# Electron shelving: limits and scaling of the telegraph signal

## Statement

A driven transition between $g$ and $e$ emits photons at the rate $R=\Gamma\rho_{ee}$. Level $e$ leaks at the rate $\Gamma_{em}$ into a metastable level $m$, which returns to $g$ at the rate $\Gamma_m$ and stays dark. Here $\rho_{ee}$ is the stationary population of $e$ while the ion is bright, and the saturation parameter $s$ is defined by $\rho_{ee}=s/[2(1+s)]$.

Premises:

- The driven transition relaxes within a time of order $1/\Gamma$, short against all other times used.
- Emission within a bright period is a Poisson process.
- Photons are detected independently with efficiency $\eta$, without background.

Bright and dark periods are then exponentially distributed with means

$$T_B=\frac{1}{\Gamma_{em}\rho_{ee}},\qquad T_D=\frac{1}{\Gamma_m}.$$

With $x=T_D/T_B$ and $\kappa=1/T_B+1/T_D$,

$$g^{(2)}(\tau)=1+x\,e^{-\kappa\tau}.$$

Let $n$ be the number of counts in a window $T$ and $Q_T=(\mathrm{Var}\,n-\langle n\rangle)/\langle n\rangle$. Then

$$Q_T=Q\left[1-\frac{1-e^{-\kappa T}}{\kappa T}\right],\qquad Q=\frac{2\eta R\,T_BT_D^2}{(T_B+T_D)^2}.$$

## Dimensional analysis

The rates $\Gamma,\Gamma_{em},\Gamma_m$ and the window $T$ share one dimension, time, and so form three dimensionless groups; $s$ and $\eta$ are already dimensionless. The mean number of photons per bright period is

$$N=RT_B=\frac{\Gamma}{\Gamma_{em}},$$

independent of the drive. Hence

$$Q=2\eta N\left(\frac{x}{1+x}\right)^2,\qquad \kappa T=(1+x)\frac{T}{T_D},$$

and $Q_T$ depends on the three combinations $\eta N$, $x$ and $\kappa T$.

## Regimes and crossovers

Set $a=\Gamma_{em}/(2\Gamma_m)$, so that $x=as/(1+s)$. In each row the other independent parameters $(\Gamma,\Gamma_{em},\Gamma_m,s,\eta,T)$ are fixed. A crossover is the point where the two leading terms are equal.

| Varied | Quantity | Small | Large | Crossover |
|---|---|---|---|---|
| $s$ | $Q/(2\eta N)$ | $a^2s^2[1-2(1+a)s]$ | $\frac{a^2}{(1+a)^2}\left[1-\frac{2}{(1+a)s}\right]$ | $s=1/(1+a)$ |
| $T_D$ | $Q/(2\eta N)$ | $x^2(1-2x)$ | $1-2/x$ | $T_D=T_B$ |
| $\Gamma_{em}$ | $Q/(2\eta RT_D)$ | $x(1-2x)$ | $x^{-1}(1-2/x)$ | $T_D=T_B$ |
| $T$ | $Q_T/Q$ | $\frac{\kappa T}{2}\left(1-\frac{\kappa T}{3}\right)$ | $1-1/(\kappa T)$ | $T=2/\kappa$ |

Stronger drive raises $Q$ towards a plateau. Stronger leakage first raises $Q$ and then lowers it, with the maximum $\eta RT_D/2$ at $T_B=T_D$.

$Q/(2\eta RT_D)$ is plotted against $x=T_D/T_B$, which is varied through $\Gamma_{em}$ at fixed $\Gamma$, $\Gamma_m$, $s$ and $\eta$, together with the leading terms $x$ and $1/x$. The full result follows one term on each side and has its maximum where they cross, but there it reaches only 1/4 of their common value.

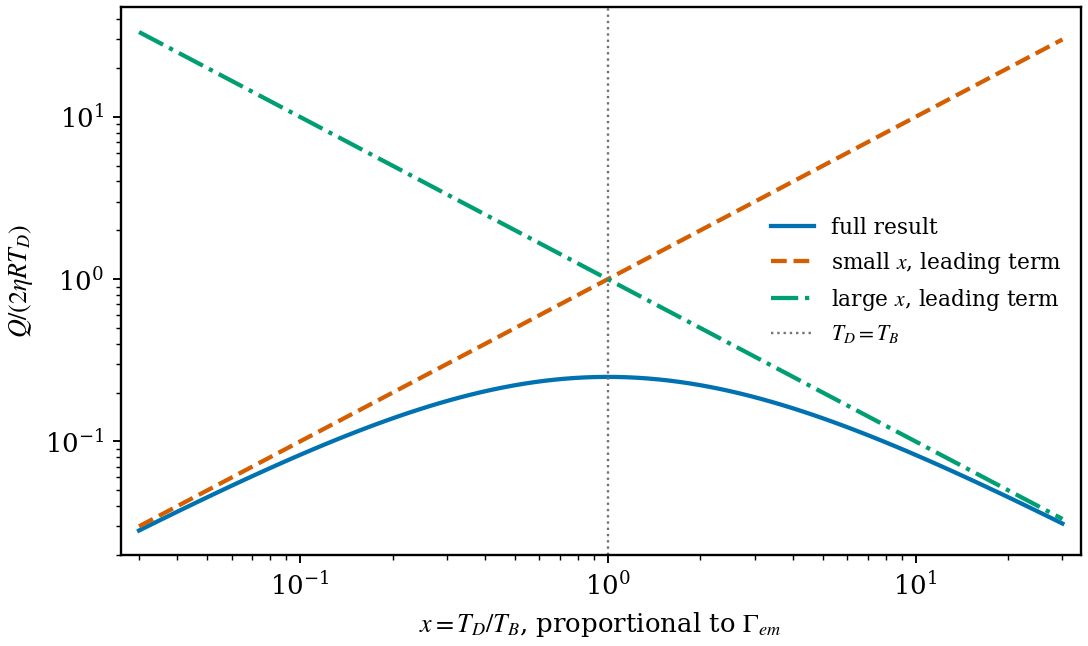

The correlation excess $g^{(2)}-1$ is $x(1-\kappa\tau)$ to first order for $\kappa\tau\ll1$ and decays exponentially for $\kappa\tau\gg1$; its decay time is $1/\kappa$.

At fixed $s$, $\Gamma_{em}$ and $\Gamma_m$, $Q$ is proportional to $\eta\Gamma$. Telegraph noise equals Poisson noise in a long window at $Q=1$, that is, at $\eta\Gamma=\Gamma_{em}(1+x)^2/(2x^2)$.

## Numbers for Ca⁺ shelved in 3D$_{5/2}$

The three-level model takes the given lifetime $T_D=$ 1.17 s and a counting window $T=$ 0.1 s. Its assumed parameters are $\Gamma=$ 10⁸ s⁻¹, $\Gamma_{em}=$ 2 s⁻¹, $s=$ 1 and $\eta=$ 0.001. The results belong to this model.

| Quantity | Value |
|---|---|
| Mean bright period $T_B$ | 2 s |
| Ratio $x$ | 0.585 |
| Correlation time $1/\kappa$ | 0.738 s |
| Photons per bright period $N$ | 5.00 × 10⁷ |
| Long-window $Q$ | 1.36 × 10⁴ |
| $Q_T$ in the given window | 882 |
| Plateau of $Q$ at strong drive | 2.91 × 10⁴ |
| Crossover in $s$ | 0.461 |
| Crossover in $\Gamma_{em}$ | 3.42 s⁻¹ |
| Crossover in $T$ | 1.48 s |
| Efficiency at which $Q=1$ | 7.34 × 10⁻⁸ |

The drive lies above its crossover, while the leakage rate and the window lie below theirs.

## Proofs

**Periods.** In a bright period the probability of leakage during $dt$ is $\Gamma_{em}\rho_{ee}\,dt$, whatever time has elapsed. In a dark period the probability of return is $\Gamma_m\,dt$. Constant hazards give exponential distributions whose means are the inverse rates.

**Correlation.** A photon at time zero leaves the ion bright. The probability $b(\tau)$ of finding it bright later obeys

$$\dot b=-\frac{b}{T_B}+\frac{1-b}{T_D},\qquad b(0)=1.$$

With $p_B=T_B/(T_B+T_D)$ the solution is $b=p_B+(1-p_B)e^{-\kappa\tau}$. Since $g^{(2)}=b/p_B$ and $(1-p_B)/p_B=x$, the stated correlation follows.

**Counting noise.** The mean count rate is $J=\eta Rp_B$, and

$$\langle n(n-1)\rangle=2J^2\int_0^T(T-\tau)\,g^{(2)}(\tau)\,d\tau.$$

Subtracting $\langle n\rangle^2=J^2T^2$ and dividing by $\langle n\rangle=JT$ gives

$$Q_T=\frac{2J}{T}\int_0^T(T-\tau)\,x e^{-\kappa\tau}d\tau=\frac{2Jx}{\kappa}\left[1-\frac{1-e^{-\kappa T}}{\kappa T}\right].$$

Inserting $p_B=1/(1+x)$ and $\kappa=(1+x)/T_D$ yields $2Jx/\kappa=2\eta RT_D\,x/(1+x)^2=Q$.

**Regimes.** The rows for $T_D$ and $\Gamma_{em}$ follow from $(1+x)^{-2}=1-2x+\dots$ and, for large $x$, from $(1+1/x)^{-2}=1-2/x+\dots$. The row for $s$ follows in the same way from

$$\frac{x}{1+x}=\frac{as}{1+(1+a)s}.$$

For the window, $e^{-w}=1-w+w^2/2-w^3/6+\dots$ with $w=\kappa T$ turns the bracket into $w/2-w^2/6+\dots$; for large $w$ the exponential drops out and leaves $1-1/w$. Finally, the derivative of $x/(1+x)^2$ is $(1-x)/(1+x)^3$, which changes from positive to negative at $x=1$ and so proves the maximum.